Student: If I compress an oxide, I put more dipoles into each unit of volume, so its susceptibility should rise in proportion to the density. Why should the response be any stronger than that?

Lecturer: Because each dipole also feels the field of the others, and that field grows with the polarisation it helps to produce. Let us fix the premises. We use SI units. E is the macroscopic field, P the polarisation, ε the static relative permittivity and χ = ε − 1 the susceptibility, so that P = ε₀χE.

Premise 1: the solid is a cubic Bravais lattice with one formula unit per site and a volume v per site. Changes of volume keep it cubic. The molar volume is V = N_A v, so d ln V = d ln v.

Premise 2: each formula unit is a point dipole with moment p = αE_loc. The polarisability α is a positive scalar that includes the displacements of both electrons and ions. The local field E_loc is the field at the site from all sources except the unit itself.

Premise 3: the sample is a slab between electrodes held at a fixed voltage, and all sites carry the same moment, so P = p/v.

Premise 4: α does not depend on v.

Student: E already contains the field of the dipoles. Aren't you counting them twice by introducing a second field?

Lecturer: E is an average over space, and that average includes the field of the very unit we want to polarise. We need the field at one site with that unit left out. Draw a sphere around the site, with a radius R that is large compared with the lattice spacing and small compared with the slab. Treat the matter outside as a continuum, and sum the dipoles inside one by one.

A uniformly polarised continuum has bound charge on its surfaces and none in its interior. The charges on the outer faces and on the electrodes produce E. The wall of the spherical cavity carries the charge density −P cos θ, where θ is measured from the direction of P, which we call z. A wall element of area dA therefore gives a field P cos²θ dA/(4πε₀R²) along z at the centre. With dA = 2πR² sin θ dθ and θ running from 0 to π,

E_wall = (P/(2ε₀)) ∫ cos²θ sin θ dθ = P/(3ε₀).   (1)

The transverse components cancel around the axis, and R has dropped out.

Student: But the dipoles inside the sphere are the nearest ones. You can't just discard them.

Lecturer: We add them up. A dipole at a distance r, with coordinate z along the axis, contributes p(3z² − r²)/(4πε₀r⁵) to the z component of the field. On a cubic lattice the three axes are equivalent, so on each shell of given r the sum of z² is one third of the sum of r². Each shell gives zero. The transverse components cancel between mirror-image sites. That leaves

E_loc = E + P/(3ε₀).   (2)

Now insert this into P = αE_loc/v and define the pure number

y = α/(3ε₀v).   (3)

The result is P = 3ε₀yE + yP. The last term is the feedback: polarisation produces more polarisation. Solving for P gives

χ = 3y/(1 − y),   ε = (1 + 2y)/(1 − y).   (4)

Solving instead for y gives the Clausius-Mossotti relation,

(ε − 1)/(ε + 2) = y,   or   1 − y = 3/(ε + 2).   (5)

Student: Equation (4) diverges at y = 1 and turns negative beyond it. That looks like a defect of the algebra.

Lecturer: The energy shows what it means. Polarising one unit takes the work p²/(2α), which is vP²/(2α) per unit volume. The interaction with the field (1) adds −P²/(6ε₀), where a factor 1/2 counts each pair once. The coupling to the field held by the electrodes adds −EP. The part of the energy density that depends on P is then

u = vP²/(2α) − P²/(6ε₀) − EP.   (6)

Setting du/dP = 0 returns equation (4), and the curvature is

d²u/dP² = v/α − 1/(3ε₀) = (1 − y)/(3ε₀y) = 1/(ε₀χ).   (7)

For y < 1 the stationary point is a minimum. At y = 1 the dipolar interaction cancels the restoring stiffness of the units. For y > 1 the stationary point is a maximum, so the unpolarised state is unstable and the negative value from (4) describes no equilibrium. This loss of stability is the polarisation catastrophe. It occurs at the volume

v* = α/(3ε₀) = yv,   (8)

and everything that follows is restricted to v > v*, that is, 0 < y < 1.

Student: All right. Now show me the amplification.

Lecturer: By premise 4, y is proportional to 1/v, so dy/d ln V = −y. Differentiating (4) and then using (5),

dε/dy = 3/(1 − y)² = (ε + 2)²/3.

Multiply the two derivatives and substitute y = (ε − 1)/(ε + 2):

dε/d ln V = −(ε − 1)(ε + 2)/3.   (9)

Call the magnitude of this slope S. Your argument of counting dipoles makes χ proportional to 1/v and gives the slope −(ε − 1). The extra factor is (ε + 2)/3. Putting P = ε₀(ε − 1)E into (2) shows that this factor is E_loc/E, the enhancement of the local field. Expanding the product,

S = (ε²/3)(1 + 1/ε − 2/ε²).   (10)

For ε > 2 the bracket lies between 1 and 1 + 1/ε, so at large permittivity the slope approaches −ε²/3.

Student: Isn't the square a little misleading? A large quantity has large changes simply because it is large.

Lecturer: One of the two powers is due to that. The square belongs to the absolute change of ε. For the relative change, divide by ε and define the gain

G = −d ln ε/d ln V = S/ε = (ε + 1 − 2/ε)/3.   (11)

It approaches ε/3, so it still grows without bound as the catastrophe is approached. A gate dielectric of thickness t has the capacitance ε₀ε/t per unit area. Take two films of equal thickness that obey our premises and have the same formula unit and the same α. To first order, their relative difference in capacitance is G times their relative difference in density.

Student: If the slope depends so strongly on ε, it must change as I compress. How far can I trust a derivative?

Lecturer: We can find the finite change and compare. With y = v*/v, equation (4) reads

ε − 1 = 3v*/(v − v*).   (12)

Start at the volume v₁ with permittivity ε₁ and slope magnitude S₁, and compress to v₂ = v₁(1 − δ). By (5) and (8), the fractional compression that reaches the catastrophe is

δ* = 1 − v*/v₁ = 3/(ε₁ + 2).   (13)

Since v₁ − v* = v₁δ* and v₂ − v* = v₁(δ* − δ), equation (12) gives (ε₂ − 1)/(ε₁ − 1) = δ*/(δ* − δ). Subtract 1 from both sides, multiply by ε₁ − 1 and use (ε₁ − 1)/δ* = S₁:

ε₂ − ε₁ = S₁δ/(1 − δ/δ*).   (14)

The linear estimate S₁δ is thus the fraction 1 − δ/δ* of the full change. A compression counts as small when it is small compared with δ*, and δ* shrinks as the permittivity rises.

Student: I still distrust premise 4. Why should a unit keep its polarisability when its neighbours move closer?

Lecturer: Nothing in the other premises requires it, so let us drop it and define γ = d ln α/d ln V. Equation (3) then gives dy/d ln V = −(1 − γ)y, and the same chain rule yields

dε/d ln V = −(1 − γ)(ε − 1)(ε + 2)/3.   (15)

Equation (9) is the case γ = 0. For γ = 1 the effect vanishes, and for γ > 1 compression lowers the permittivity. Because ε depends on α and v through their ratio, we also have, at fixed volume,

∂ ln ε/∂ ln α = G.   (16)

The gain that amplifies a change of density amplifies an error in α by the same factor.

Student: And if the lattice isn't cubic? Then your shells no longer cancel.

Lecturer: Take a tetragonal Bravais lattice with the field along its c axis, and let α be the polarisability along that axis. The transverse components still cancel by mirror symmetry. Each term of the inner sum scales as p divided by the cube of a length, so the sum is P/ε₀ times a number fixed by the axial ratio c/a. Absorb that number into a local-field factor L, so that E_loc = E + LP/ε₀, with L = 1/3 in the cubic case. Inserting this into P = αE_loc/v gives

1/χ = ε₀v/α − L.   (17)

Differentiate at fixed α and L, and use ε₀v/α = 1/χ + L:

dε/d ln V = −χ(1 + Lχ).   (18)

For L = 1/3 this is (9). For any positive L the square law at large χ survives, with L as its coefficient. But (17) also gives ∂ε/∂L = χ² at fixed α and v, so a change of structure that alters L is amplified as a square too.

Student: Then give the model a test it could fail. Take anatase and rutile. Both are TiO₂, so the formula unit is the same. Does density alone explain the difference between their permittivities?

Lecturer: Our hypothesis is that they are one model solid at two volumes, with a common α and with L = 1/3, and we apply it to the static permittivity along c. Both crystals are tetragonal, so L = 1/3 is part of what is being tested.

For anatase, the compiled lattice constants are a = 3.7845 Å and c = 9.5143 Å (Horn 1972), and the compiled permittivity along c is 22.7 (Gonzalez et al.). For rutile they are a = 4.59308 Å and c = 2.95889 Å (Burdett 1987), and 170 (Crystal data cards). No temperature is stated for that last value, so we add the premise that all these data refer to one temperature. We take as given that the conventional cells of the two structure types hold 4 and 2 formula units respectively.

Dividing a²c by these counts gives v₁ = 34.07 Å³ for anatase and v₂ = 31.21 Å³ for rutile. The compression is δ = 8.38%.

Calibrate the model on anatase. Equation (5) gives y = 0.8785, and (3) gives α/(4πε₀) = 7.145 Å³. The slope magnitude is S₁ = 179 and the gain is G = 7.87. The catastrophe lies at v* = 29.93 Å³, a compression of δ* = 12.1%. The volume of rutile is therefore on the stable side, at δ/δ* = 0.690.

Your counting of dipoles, with χ proportional to 1/v, predicts a permittivity of 24.7 for rutile. The linear estimate ε₁ + S₁δ gives 37.7. The full relation (14) gives 71.1.

Student: Against a compiled value of 170. The direction is right, but you have less than half of it. Surely one of the premises must be badly wrong.

Lecturer: The hypothesis fails, by a factor of 2.39. The size of that factor does not imply a large error in the parameters, however. Keep L = 1/3 and apply (5) to the compiled rutile value. It gives y = 0.9826, where the hypothesis gave 0.9589. So α/(4πε₀) would have to be 7.321 Å³, which is just 2.5% above the anatase value. That is equation (16) at work, for the gain rises to G = 57.0 at the permittivity of rutile.

How much of the gap between the two crystals can compression alone close? The plot shows ε against v: with L = 1/3 and the α of anatase, the full relation climbs well above both the linear estimate and your counting of dipoles, yet reaches only 71.1 at the volume of rutile. Raising α by 2.5% shifts the curve little at the volume of anatase, but lifts it to the compiled 170 at that of rutile.

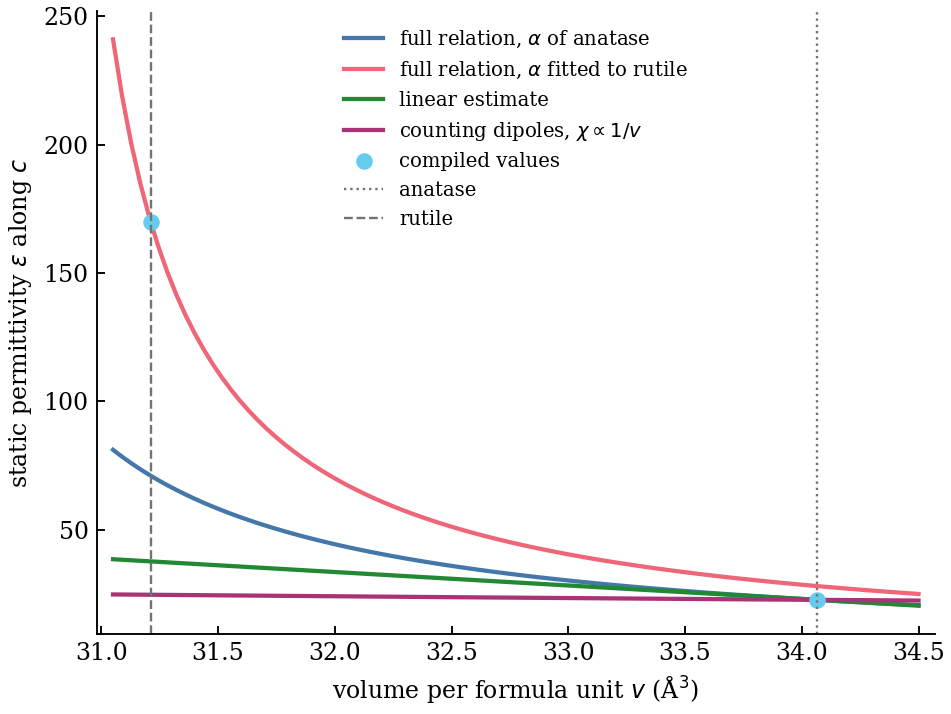

Student: So we have learned that the formula unit is slightly more polarisable in rutile.

Lecturer: That does not follow. Keep α at its anatase value instead, and solve (17) for the local-field factor of rutile. You find L = 0.3417, which is 2.5% above 1/3, and the compiled value is again reproduced. Or let both crystals share one α and one L, and leave both free. Subtracting (17) for the two crystals gives α/ε₀ = (v₁ − v₂)/(1/χ₁ − 1/χ₂), with χ₁ and χ₂ now the compiled susceptibilities. Hence α/(4πε₀) = 5.66 Å³ and L = 0.433, and this pair reproduces both permittivities as well.

Three different repairs fit the same two numbers, so those numbers cannot tell us which premise is at fault. They do rule out a common polarisability combined with the cubic local field. Within that model, a compression of 8.38% multiplies the permittivity by 3.13, and the same nearness to the catastrophe lets a further 2.5% in α multiply it by another 2.39.